# The C–V intercept with a thin dielectric under the metal

Dear colleague,

A thin oxide between your metal and your semiconductor leaves the plot of $1/C^2$ against bias straight and its slope unchanged, yet it moves the voltage intercept. The six problems below derive that shift, show how to remove it, and apply the result to platinum on n-type 4H-SiC with a thin SiO$_2$ layer.

**Conventions.** All charges and capacitances are per unit area, and $q>0$ is the elementary charge. The reverse bias $V_R$ is positive when the semiconductor is positive with respect to the metal. The band bending $\psi$ is the electrostatic potential of the semiconductor bulk minus that of its surface, so $\psi>0$ means depletion of n-type material. Its value at $V_R=0$ is $\psi_0$. The intercept voltage $V_{\rm int}$ is defined by the straight line reaching $1/C^2=0$ at $V_R=-V_{\rm int}$.

**Premises.**

- The donor density $N$ is uniform and the donors are fully ionised.
- No hole layer forms at the semiconductor surface.
- The dielectric has a fixed capacitance $C_i$.
- The charge $Q_f$ at the interface between dielectric and semiconductor follows neither the bias sweep nor the small measuring signal.
- The current through the contact is zero apart from the displacement current, and series resistance is zero.

Problems 1 to 4 also take a sharp depletion edge. Problem 5 replaces that edge by a thermal distribution of electrons.

## Problem 1. The charge in the semiconductor

*Find the depletion charge $Q$ and the depletion capacitance $C_d=dQ/d\psi$ as functions of $\psi$. Then express the voltage $Q/C_i$ through a single voltage scale $V_1$.*

**Solution.** Let $x$ run from the semiconductor surface into the bulk. The charge density is $qN$ for $0<x<W$ and zero beyond. With permittivity $\varepsilon_s$, and with zero field at $x=W$, Gauss's law gives a field of magnitude

$$E(x)=\frac{qN}{\varepsilon_s}(W-x),$$

directed towards the metal. Its integral is the band bending:

$$\psi=\int_0^W E\,dx=\frac{qNW^2}{2\varepsilon_s},\qquad W=\sqrt{\frac{2\varepsilon_s\psi}{qN}}.$$

The charge is therefore

$$Q=qNW=\sqrt{2q\varepsilon_sN\psi},$$

and its derivative is

$$C_d=\frac{dQ}{d\psi}=\sqrt{\frac{q\varepsilon_sN}{2\psi}}=\frac{\varepsilon_s}{W}.$$

Dividing $Q$ by $C_i$ gives

$$\frac{Q}{C_i}=\sqrt{V_1\psi},\qquad V_1=\frac{2q\varepsilon_sN}{C_i^2}.$$

The scale $V_1$ is the band bending at which the depletion charge contributes as much voltage across the dielectric as there is across the semiconductor, because $\sqrt{V_1\psi}=\psi$ at $\psi=V_1$.

## Problem 2. How the bias divides

*Relate $\psi$ to $V_R$ when the interface carries the fixed charge $Q_f$, and solve for $\psi$.*

**Solution.** The charge on the semiconductor side of the dielectric is $Q+Q_f$, and the metal carries the opposite charge. The potential on the semiconductor side of the dielectric therefore exceeds that on the metal side by

$$U=\frac{Q+Q_f}{C_i}.$$

The potential difference between the semiconductor bulk and the metal is the applied bias plus a contact term $V_c$. Take $V_c$, which includes any surface dipoles, as independent of bias. Then

$$\psi+\frac{Q+Q_f}{C_i}=V_R+V_c.$$

Write the same equation at $V_R=0$ and subtract. Both $Q_f$ and $V_c$ cancel:

$$V_R=\psi-\psi_0+\sqrt{V_1\psi}-\sqrt{V_1\psi_0}.$$

The metal's work function sits in $V_c$, so it does not enter the relation between bias and band bending once $\psi_0$ is specified. The fixed charge likewise acts through the value of $\psi_0$.

Now add $V_1/4$ to complete the square:

$$\left(\sqrt{\psi}+\tfrac12\sqrt{V_1}\right)^2=V_R+\psi_0+\sqrt{V_1\psi_0}+\frac{V_1}{4}.$$

Taking the positive root gives

$$\sqrt{\psi}=\sqrt{V_R+\psi_0+\sqrt{V_1\psi_0}+\frac{V_1}{4}}-\frac{\sqrt{V_1}}{2}.$$

The band bending itself is thus not linear in the bias when $V_1>0$.

## Problem 3. The straight line

*Show that $1/C^2$ is nevertheless linear in $V_R$, and find its slope and intercept.*

**Solution.** The measured capacitance is $C=dQ/dV_R$, because $Q_f$ stays fixed under the measuring signal. Differentiating the potential balance with respect to $Q$ gives

$$\frac1C=\frac{d\psi}{dQ}+\frac1{C_i}=\frac1{C_d}+\frac1{C_i}.$$

From Problem 1,

$$\frac1{C_d}=\sqrt{\frac{2}{q\varepsilon_sN}}\,\sqrt\psi,\qquad
\frac1{C_i}=\sqrt{\frac{2}{q\varepsilon_sN}}\,\frac{\sqrt{V_1}}2.$$

The sum contains the very combination whose square appeared in Problem 2:

$$\frac1{C^2}=\frac{2}{q\varepsilon_sN}\left(\sqrt\psi+\tfrac12\sqrt{V_1}\right)^2.$$

Hence

$$\boxed{\frac1{C^2}=\frac{2}{q\varepsilon_sN}\,(V_R+V_{\rm int}),\qquad
V_{\rm int}=\psi_0+\sqrt{V_1\psi_0}+\frac{V_1}{4}}$$

The slope $2/(q\varepsilon_sN)$ does not contain $C_i$, so it yields the bulk doping without a correction for the dielectric. The intercept exceeds the zero-bias band bending by $\sqrt{V_1\psi_0}+V_1/4$.

The two parts of the excess have separate origins. The first, $\sqrt{V_1\psi_0}$, is the voltage that the zero-bias depletion charge contributes across the dielectric. To see the second, extrapolate the sharp-edge model to flat band, $\psi=0$. This point lies at

$$V_R=-\psi_0-\sqrt{V_1\psi_0}.$$

There $1/C_d=0$, and the line has the height $1/C_i^2$. It must run a further $V_1/4$ along the voltage axis before it reaches zero.

## Problem 4. From the intercept back to the band bending

*You have measured the slope $S=2/(q\varepsilon_sN)$ and the intercept $V_{\rm int}$, and you know $C_i$. Find $\psi_0$. Can the straight line itself reveal the dielectric?*

**Solution.** The intercept is a perfect square,

$$V_{\rm int}=\left(\sqrt{\psi_0}+\tfrac12\sqrt{V_1}\right)^2,$$

so for $V_{\rm int}\ge V_1/4$ the inversion is

$$\psi_0=\left(\sqrt{V_{\rm int}}-\tfrac12\sqrt{V_1}\right)^2.$$

Expanding it gives the excess in terms of the measured intercept:

$$\Delta=V_{\rm int}-\psi_0=\sqrt{V_1V_{\rm int}}-\frac{V_1}{4}.$$

The minus sign here agrees with the plus sign in Problem 3, since the square root now contains the larger voltage $V_{\rm int}$ in place of $\psi_0$.

The slope supplies the product $q\varepsilon_sN=2/S$, and therefore

$$V_1=\frac{4}{S\,C_i^2}.$$

You need the permittivity of the semiconductor to turn the slope into a doping, but not to correct the intercept.

The line cannot reveal the dielectric under these premises. It is fixed by $S$ and $V_{\rm int}$, and different pairs $(\psi_0,V_1)$ give the same $V_{\rm int}$. A thin dielectric with a smaller band bending and a bare contact with a larger one can produce identical lines. The value of $C_i$ has to come from separate information, such as the thickness and permittivity of the layer.

## Problem 5. The thermal tail of the electrons

*Replace the sharp depletion edge by electrons in thermal equilibrium at temperature $T$, with Boltzmann statistics. How does the intercept change when $\psi$ is many times $V_T=k_BT/q$?*

**Solution.** Let $y(x)$ be the local band bending, with $y=0$ and $dy/dx=0$ deep in the bulk. The electron density is $Ne^{-y/V_T}$, and Poisson's equation reads

$$\frac{d^2y}{dx^2}=\frac{qN}{\varepsilon_s}\left(1-e^{-y/V_T}\right).$$

Multiply by $dy/dx$ and integrate from the bulk to the surface:

$$\frac12\left(\frac{dy}{dx}\right)^2_{x=0}
=\frac{qN}{\varepsilon_s}\left[\psi-V_T+V_Te^{-\psi/V_T}\right].$$

The net semiconductor charge is $Q=\varepsilon_s|dy/dx|$ at the surface. Thus

$$Q^2=2q\varepsilon_sN\left[\psi-V_T+V_Te^{-\psi/V_T}\right],$$

$$C_d=\frac{dQ}{d\psi}=\frac{q\varepsilon_sN}{Q}\left(1-e^{-\psi/V_T}\right).$$

Drop the exponential terms under the stated condition and define $u=\psi-V_T$. What remains is

$$Q=\sqrt{2q\varepsilon_sNu},\qquad C_d=\frac{dQ}{du}.$$

These are the relations of Problem 1 with $u$ in place of $\psi$. In the potential balance, $\psi-\psi_0=u-u_0$, where $u_0=\psi_0-V_T$. Problems 2 and 3 therefore carry over, with the same slope and with

$$V_{\rm int}=u_0+\sqrt{V_1u_0}+\frac{V_1}{4}.$$

The band bending follows as

$$\psi_0=V_T+\left(\sqrt{V_{\rm int}}-\tfrac12\sqrt{V_1}\right)^2.$$

Without a dielectric, $V_1=0$ and this becomes $\psi_0=V_{\rm int}+V_T$. The error made by ignoring the dielectric is thus still $\Delta=\sqrt{V_1V_{\rm int}}-V_1/4$. The thermal term cancels from it.

## Problem 6. Platinum on n-type 4H-SiC with a thin oxide

*A model contact of Pt on n-type 4H-SiC has 5 nm of SiO$_2$ at the interface. A made-up trace at 300 K has the intercept $V_{\rm int}=$ 1.60 V. Its slope corresponds to $N=$ 1.0 × 10¹⁶ cm$^{-3}$ when the relative permittivity of the semiconductor is assumed to be 10. For the oxide, assume a relative permittivity of 4. Find the zero-bias band bending, the error from ignoring the oxide, and the sensitivity to the oxide thickness.*

**Solution.** For a uniform oxide of thickness $d$ and permittivity $\varepsilon_i$, $C_i=\varepsilon_i/d$. The voltage scale is

$$V_1=\frac{2q\varepsilon_sN\,d^2}{\varepsilon_i^2},$$

which gives $V_1=$ 5.65 mV. The thermal voltage is $V_T=$ 25.9 mV. Since $V_1/4=$ 1.41 mV is smaller than $V_T$, a calculation that retains $V_1/4$ should retain the thermal term too. I therefore use the formula from Problem 5.

**Band bending.** The reduced band bending is

$$u_0=\left(\sqrt{V_{\rm int}}-\tfrac12\sqrt{V_1}\right)^2,$$

or $u_0=$ 1.506 V. Adding $V_T$ gives

$\psi_0=$ **1.532 V**.

The dropped exponential is largest at zero bias within the reverse sweep, because $\psi$ increases with $V_R$. There it equals $e^{-\psi_0/V_T}=$ 1.8 × 10⁻²⁶, so the condition of Problem 5 is met.

**Error from ignoring the oxide.** Setting $V_1=0$ would give a band bending of 1.626 V. This is too large by

$\Delta=$ **93.7 mV**.

Of this, $\sqrt{V_1u_0}$ supplies 92.3 mV and $V_1/4$ supplies the remainder.

The lines of $1/C^2$ against $V_R$ stay parallel as the oxide thickens, but they reach zero at an ever more negative bias. They are drawn for a bare contact and for oxides of 5, 10 and 20 nm, extrapolated to the intercept, with the band bending held at $\psi_0=$ 1.532 V and with the doping, temperature and permittivities of this problem. The horizontal distance between the bare line and the one for 5 nm is the error $\Delta$.

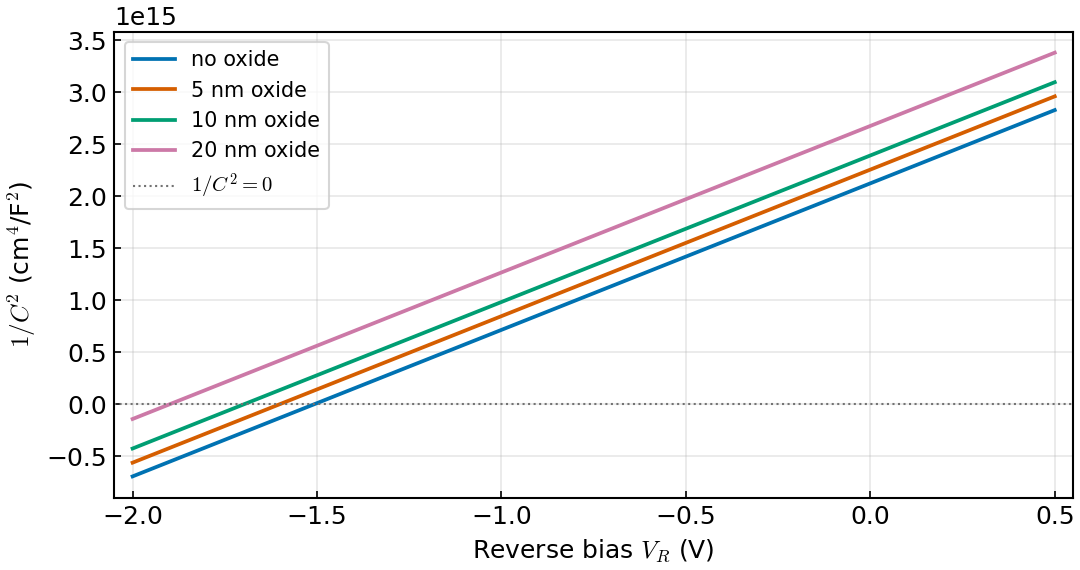

The same error enters the position of the band edge. At zero bias the conduction-band edge at the semiconductor surface lies $q\psi_0+\xi$ above the Fermi level, where $\xi$ is the distance from the Fermi level to the conduction-band edge in the bulk. For the same $\xi$, ignoring the oxide raises the inferred edge by $q\Delta$, or 93.7 meV.

**Division of the bias.** The band bending at reverse bias is

$$\psi=V_T+\left(\sqrt{V_R+V_{\rm int}}-\tfrac12\sqrt{V_1}\right)^2.$$

The rest of the applied bias appears as an increase in the oxide voltage:

| $V_R$ (V) | $\psi$ (V) | Increase in oxide voltage (V) |
|---:|---:|---:|
| 0 | 1.532 | 0 |
| 5 | 6.434 | 0.098 |
| 10 | 11.371 | 0.161 |

The oxide takes up a growing voltage while $1/C^2$ stays on its straight line.

**Sensitivity to thickness.** At fixed slope, intercept and oxide permittivity, $\sqrt{V_1}$ is proportional to $d$. Differentiating the formula for $\psi_0$ gives

$$\frac{\partial\psi_0}{\partial d}=-\frac{\sqrt{V_1u_0}}{d},$$

which is −18.5 mV per nanometre. If your oxide is thicker than you assumed, the true band bending is smaller than the value you inferred.

These voltages belong to the model with its assumed permittivities. For your own trace, take $V_1=4/(SC_i^2)$ from the measured slope and the separately determined oxide capacitance, then insert it with $V_{\rm int}$ and $T$ into the formula for $\psi_0$ in Problem 5.